# A small edge error, and a climb

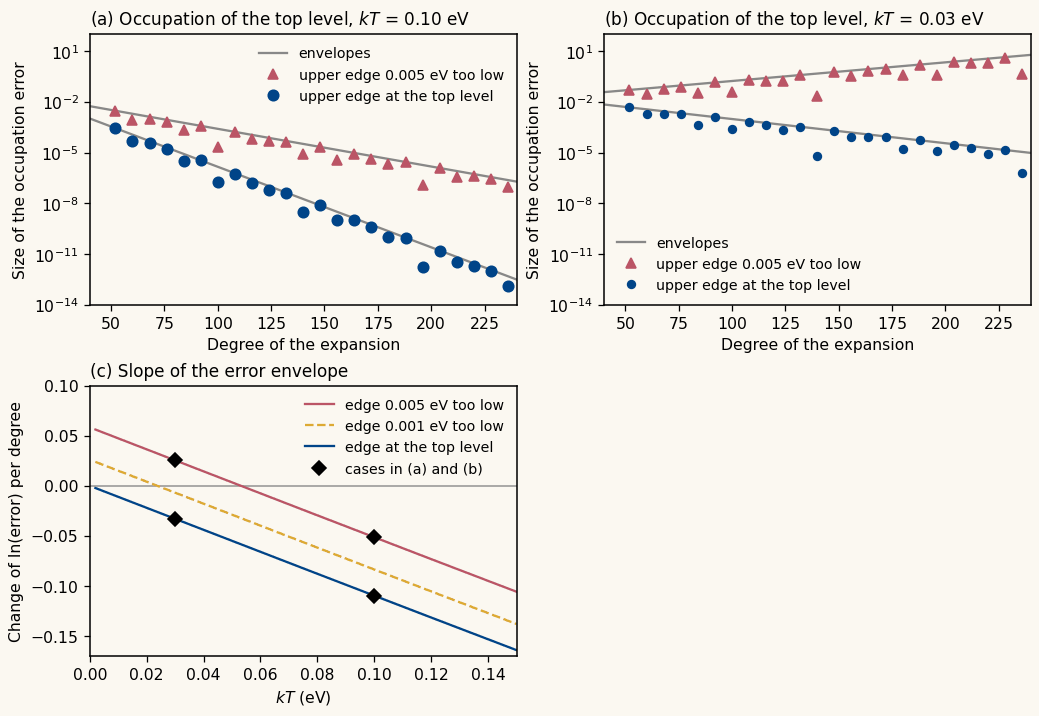

The edge is 0.005 eV too low for the red triangles in both (a) and (b). Yet they sink in (a) and climb in (b), where only $kT$ is lower. Adding terms makes the cold result worse.

The system is a model chain with one level far above the rest. Its Fermi occupations are expanded in Chebyshev polynomials, which stay within ±1 only inside a chosen energy interval. Here the top level sticks out.

## Quick sum: growth against decay

My guess is that the polynomials grow at the top level faster than their coefficients shrink.

The interval's half-width is $h = 2.935$ eV, so the relative excess is $\delta = 0.005/2.935 = 0.0017$. Just outside the interval, the polynomials grow at a rate of about $\sqrt{2\delta} = 0.058$ per degree. For the coefficients' decay, I take the blue line in (c), where nothing sticks out: about $-0.033$ at $kT = 0.03$ eV. The sum is $+0.025$, and the upper diamond there agrees.

Over 200 degrees that means a factor $e^{5} \approx 150$. The upper grey line in (b) should climb a little over two decades from end to end. It does.

## Next run: divergence or rounding?

The plotted errors come from a closed formula for the exact occupation minus the truncated sum, not from adding up terms numerically, so rounding plays no part. In a real double-precision run it could also make an error climb: the computed coefficients stop shrinking at a tiny floor, while the polynomials keep growing.

Plan: keep this edge, set $kT = 0.04$ eV, and follow any climb over 100 degrees, using the upper envelope because single points dip.

- **Divergence:** the slope is the height of the red line in (c) at that $kT$. The error grows about 4-fold.
- **Rounding:** the coefficients no longer help, so the full 0.058 remains. The error grows by $e^{5.8} \approx 330$.

Then repeat with more digits. A rounding climb should start later; a diverging series should not care.